# One-dimensional swelling of a bonded underlayer

## Problem

A crosslinked underlayer is bonded to a rigid wafer and covered with liquid solvent. The case is a model of an undercured novolac underlayer in ethyl lactate. Its material parameters are assumed, so the results belong to the model.

**Data**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Dry thickness | $t_0$ | 200 nm | given |
| Temperature | $T$ | 296 K | given |
| Elastically active strands per dry volume | $n$ | 0.01 nm⁻³ | assumed |
| Volume of one solvent molecule | $v_1$ | 0.2 nm³ | assumed |
| Interaction parameter | $\chi$ | 0.2 | assumed |
| Target thickness ratio after a fuller cure | $J_t$ | 2 | given |

**Premises**

- The dry film is the reference state. Its strands are unstrained there, and no polymer dissolves out of the film.
- Strands are Gaussian and deform affinely. Polymer and solvent volumes add.
- $\chi$ does not depend on composition, and $\chi<1/2$.
- The film stays flat, uniform and bonded. Edges are left out.
- The bath is pure solvent. Stresses are counted from the bath pressure, tension positive.

**Find**

1. The swollen thickness from the strong-swelling law, with its derivation.
2. The volume ratio of the same gel when it is free.
3. The corrections to both laws from the full balance.
4. The error in $n$ if a film thickness ratio is put into the free-gel law.
5. The in-plane stress and the force per width in the swollen film.
6. The strand density that holds the thickness ratio at $J_t$.

## Solution

### 1. Bonded film

**Kinematics.** Let $\lambda_x,\lambda_y,\lambda_z$ be the stretches from the dry state, with $z$ normal to the wafer. The volume ratio is

$$J=\lambda_x\lambda_y\lambda_z .$$

The bond fixes $\lambda_x=\lambda_y=1$. Hence $\lambda_z=J$: the thickness ratio equals the volume ratio.

With $N_1$ solvent molecules in dry volume $V_0$, additivity of volumes gives

$$J=1+\frac{N_1v_1}{V_0},\qquad \phi=\frac1J ,$$

where $\phi$ is the polymer volume fraction.

**Mixing.** Take the Flory–Huggins free energy. A network has no translational entropy, so

$$F_{\rm mix}=k_BT\,N_1\left[\ln(1-\phi)+\chi\phi\right].$$

Per dry volume, with $N_1/V_0=(J-1)/v_1$,

$$f_{\rm mix}=\frac{k_BT}{v_1}(J-1)\left[\ln\!\left(1-\frac1J\right)+\frac{\chi}{J}\right].$$

Differentiate. The bracket stays, and the factor $J-1$ multiplies $\dfrac{1}{J(J-1)}-\dfrac{\chi}{J^2}$. The sum is

$$\frac{df_{\rm mix}}{dJ}=\frac{k_BT}{v_1}\left[\ln\!\left(1-\frac1J\right)+\frac1J+\frac{\chi}{J^2}\right].$$

**Elasticity.** Take Flory's form for the affine Gaussian network, with its logarithmic volume term:

$$f_{\rm el}=\frac{nk_BT}{2}\left(\lambda_x^2+\lambda_y^2+\lambda_z^2-3-\ln J\right).$$

For the bonded film,

$$f_{\rm el}=\frac{nk_BT}{2}\left(J^2-1-\ln J\right),\qquad
\frac{df_{\rm el}}{dJ}=nk_BT\left(J-\frac{1}{2J}\right).$$

**Equilibrium.** Count the solvent chemical potential from that of the pure bath. Adding one molecule changes $J$ by $v_1/V_0$, so its chemical potential in the film is $v_1\,d(f_{\rm mix}+f_{\rm el})/dJ$. Equilibrium sets this to zero:

$$\ln\!\left(1-\frac1J\right)+\frac1J+\frac{\chi}{J^2}+nv_1\left(J-\frac{1}{2J}\right)=0 .$$

The temperature has cancelled at given $\chi$.

**Rearrangement.** For $J>1$ the logarithm has the series $-\sum_{k\ge1}1/(kJ^k)$. Multiply the balance by $J^2$:

$$nv_1\left(J^3-\frac J2\right)=\left(\frac12-\chi\right)+h(J),\qquad
h(J)=\sum_{k\ge3}\frac{1}{k\,J^{k-2}} .$$

The left side rises with $J$, since $3J^2>1/2$. The right side falls with $J$. As $J\to1$, $h\to\infty$; as $J\to\infty$, the left side diverges and $h\to0$. There is therefore one root. The derivative of the free energy changes from negative to positive there, so the root is the minimum.

**Strong swelling.** Two terms drop out under two conditions:

- $J/2$ against $J^3$, if $1/(2J^2)\ll1$;
- $h\simeq1/(3J)$ against $1/2-\chi$, if $1/(3J)\ll1/2-\chi$.

What remains is $nv_1J^3=1/2-\chi$. Define

$$S=\frac{1/2-\chi}{nv_1}.$$

Then

$$\boxed{\;\frac{t}{t_0}=J_b\simeq S^{1/3}=\left[\frac{1/2-\chi}{nv_1}\right]^{1/3}\;}$$

**Numbers.**

- $nv_1$ = (0.01 nm⁻³)(0.2 nm³) = 0.00200, a pure number.
- $1/2-\chi$ = 0.300.
- $S$ = 0.300 / 0.00200 = 150.
- $t/t_0\simeq S^{1/3}$ = 5.31.
- $t\simeq$ 5.31 × 200 nm = 1060 nm.

Check the conditions at this $J$. The first ratio, $1/(2J^2)$, is 0.018. The second, $1/[3J(1/2-\chi)]$, is 0.21. The second is the larger, and part 3 corrects for it.

### 2. Free gel

At fixed $J$ the arithmetic–geometric mean inequality gives

$$\lambda_x^2+\lambda_y^2+\lambda_z^2\ge3J^{2/3},$$

with equality for equal stretches. A free gel therefore takes $\lambda_x=\lambda_y=\lambda_z=J^{1/3}$, and

$$f_{\rm el}=\frac{nk_BT}{2}\left(3J^{2/3}-3-\ln J\right),\qquad
\frac{df_{\rm el}}{dJ}=nk_BT\left(J^{-1/3}-\frac{1}{2J}\right).$$

The mixing term is unchanged. After multiplication by $J^2$ the balance reads

$$nv_1\left(J^{5/3}-\frac J2\right)=\left(\frac12-\chi\right)+h(J).$$

The left side again rises for $J>1$, since $\tfrac53J^{2/3}>\tfrac12$, so there is again one root. For $J^{2/3}\gg1/2$ and $1/(3J)\ll1/2-\chi$,

$$\boxed{\;J_f\simeq S^{3/5}=\left[\frac{1/2-\chi}{nv_1}\right]^{3/5}\;}$$

**Numbers.** The volume ratio is $S^{3/5}$ = 20.2. The linear stretch is its cube root, $S^{1/5}$ = 2.72.

**Comparison.** For $S>1$,

$$S^{1/5}<S^{1/3}<S^{3/5}.$$

The bonded film grows more in thickness than the free gel does along any one axis, but it takes up less solvent. The reason lies in the leading elastic terms. At equal $J$ they are $nk_BT\,J$ for the film and $nk_BT\,J^{-1/3}$ for the free gel, a ratio of $J^{4/3}$. The film puts all its added volume into one stretch, and the network resists more.

**Effect of cure.** Doubling $n$ at fixed $\chi$ and $v_1$ multiplies the leading film thickness by $2^{-1/3}$ = 0.794. It multiplies the leading free-gel volume by $2^{-3/5}$ = 0.660.

### 3. Corrections from the full balance

**Sign.** Insert $J_0=S^{1/3}$ into the full bonded balance. The left side is $(1/2-\chi)-nv_1J_0/2$, which is less than the right side. The root therefore lies above $J_0$. The same argument with $J_0=S^{3/5}$ holds for the free gel. For $S>1$ both leading laws underestimate the swelling of this model.

**Size, bonded film.** Put $J=J_0+\delta$ with $J_0=S^{1/3}$, and divide the balance by $nv_1$:

$$J^3=S+\frac{S}{3(1/2-\chi)J}+O(J_0).$$

The terms of order $J_0^3$ cancel. Those of order $J_0^2$ give

$$3J_0^2\,\delta=\frac{J_0^2}{3(1/2-\chi)}
\quad\Rightarrow\quad
\delta=\frac{1}{9(1/2-\chi)} .$$

So, at fixed $\chi$ and large $S$,

$$J_b\simeq S^{1/3}+\frac{1}{9(1/2-\chi)} .$$

The shift does not depend on $n$.

**Numbers.** Here $\delta$ = 0.370, and the two-term formula gives $J_b\simeq$ 5.68. Numerical solution of the full balances gives:

| Quantity | Leading law | Full balance |
|---|---|---|
| Bonded film, $t/t_0$ | 5.31 | 5.71 |
| Bonded film, $t$ in nm | 1060 | 1140 |
| Free gel, volume ratio | 20.2 | 21.7 |
| Free gel, linear stretch | 2.72 | 2.79 |

The leading law lies 7.0 % below the full balance for the film and 6.8 % below it for the free gel.

**Solvent uptake.** Per wafer area the film holds

$$\frac{N_1}{A}=\frac{(J_b-1)\,t_0}{v_1}.$$

With the full root this is (4.71)(200 nm)/(0.2 nm³) = 4710 molecules per nm². Per dry volume the free gel takes up 4.39 times as much.

### 4. Wrong law, wrong strand density

Suppose the film thickness ratio $J_b=S^{1/3}$ is taken for the volume ratio of a free gel. The free-gel law then returns an apparent density $n'$ from

$$\frac{1/2-\chi}{n'v_1}=J_b^{5/3}=S^{5/9}.$$

Divide $S$ by this:

$$\frac{n'}{n}=\frac{S}{S^{5/9}}=S^{4/9}.$$

Here the factor is 9.27. The apparent density is 0.0927 nm⁻³ in place of 0.01 nm⁻³. The constraint has been misread as extra crosslinks.

### 5. In-plane stress

**Derivation.** Solvent moves freely between gel and bath, and its chemical potential is counted from the bath. The free energy $f=f_{\rm mix}+f_{\rm el}$ is then the work potential per dry volume. A force on the face normal to $x$ does work on $\lambda_x$. Divided by the current face area, it gives

$$\sigma_x=\frac{1}{\lambda_y\lambda_z}\frac{\partial f}{\partial\lambda_x},\qquad
\sigma_z=\frac{1}{\lambda_x\lambda_y}\frac{\partial f}{\partial\lambda_z}.$$

All terms that depend on $J$ alone contribute equally to both. They cancel in the difference:

$$\sigma_x-\sigma_z=\frac{nk_BT}{J}\left(\lambda_x^2-\lambda_z^2\right).$$

The top face is free, so $\sigma_z=0$. With $\lambda_x=1$ and $\lambda_z=J_b$,

$$\sigma_x=-nk_BT\left(J_b-\frac{1}{J_b}\right).$$

The stress is compressive for $J_b>1$. By symmetry $\sigma_y=\sigma_x$. The force per width is the stress times the swollen thickness $J_bt_0$:

$$\sigma_xJ_bt_0=-nk_BT\,t_0\left(J_b^2-1\right).$$

**Numbers**, with the full root $J_b$ = 5.71:

- $nk_BT$ = (1.00 × 10²⁵ m⁻³)(4.09 × 10⁻²¹ J) = 40.9 kPa.
- $|\sigma_x|$ = (40.9 kPa)(5.54) = 226 kPa.
- Force per width: (2.26 × 10⁵ Pa)(1.14 × 10⁻⁶ m) = 0.259 N/m, compressive.

### 6. Strand density for the target

The target $J_t$ = 2 is too small for the strong-swelling law: at this ratio $1/[3J_t(1/2-\chi)]$ is 0.56. Use the full balance. It is linear in $n$, so no root search is needed:

$$n_t=-\frac{\ln(1-1/J_t)+1/J_t+\chi/J_t^2}{v_1\left[J_t-1/(2J_t)\right]} .$$

**Numbers.**

- Numerator with its sign: 0.143.
- Denominator: (0.2 nm³)(1.75) = 0.350 nm³.
- $n_t$ = 0.409 nm⁻³, which is 40.9 times the undercured value.
- Swollen thickness at the target: 2 × 200 nm = 400 nm.

The leading law would give

$$n_t^{(0)}=\frac{1/2-\chi}{v_1J_t^3},$$

that is 0.188 nm⁻³, less than half the density required. The sign of the error follows from the rearranged balance,

$$n_t=\frac{(1/2-\chi)+h(J_t)}{v_1\left(J_t^3-J_t/2\right)} .$$

Its numerator is larger and its denominator smaller than in the leading law. A cure set by the leading law would leave the model film thicker than the target.

The full balance lies above the leading law throughout the plotted range, and it comes down to the target ratio only at a higher strand density. The curves give the thickness ratio $t/t_0$ of the bonded film against $n$, with $\chi$ = 0.2 and $v_1$ = 0.2 nm³ held fixed; the horizontal line marks $J_t$ = 2.

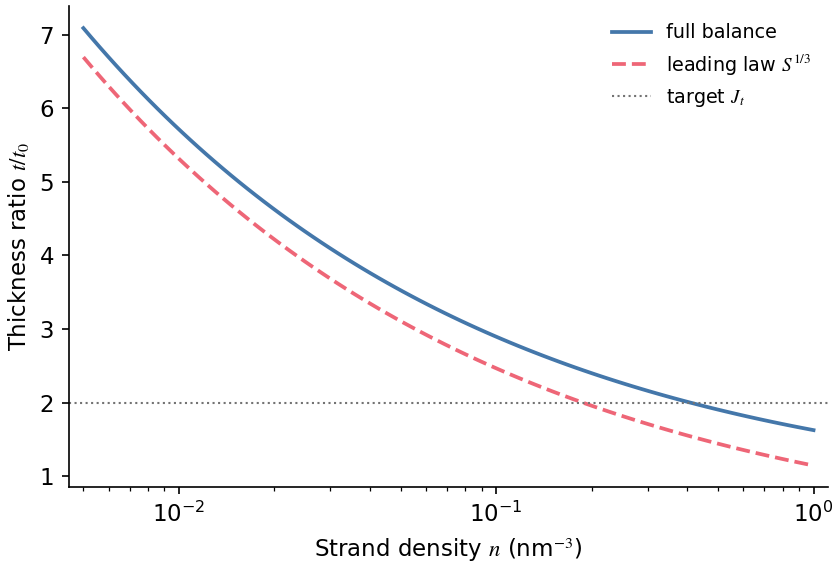

## Results

- Bonded film: $t/t_0\simeq S^{1/3}$, giving 1060 nm; the full balance gives 1140 nm.
- Free gel: $V/V_0\simeq S^{3/5}$, giving 20.2; the full balance gives 21.7.
- Free-gel law applied to the film: $n$ too high by $S^{4/9}$ = 9.27.
- In-plane stress: 226 kPa, compressive.
- Strand density for a thickness ratio of 2: 0.409 nm⁻³.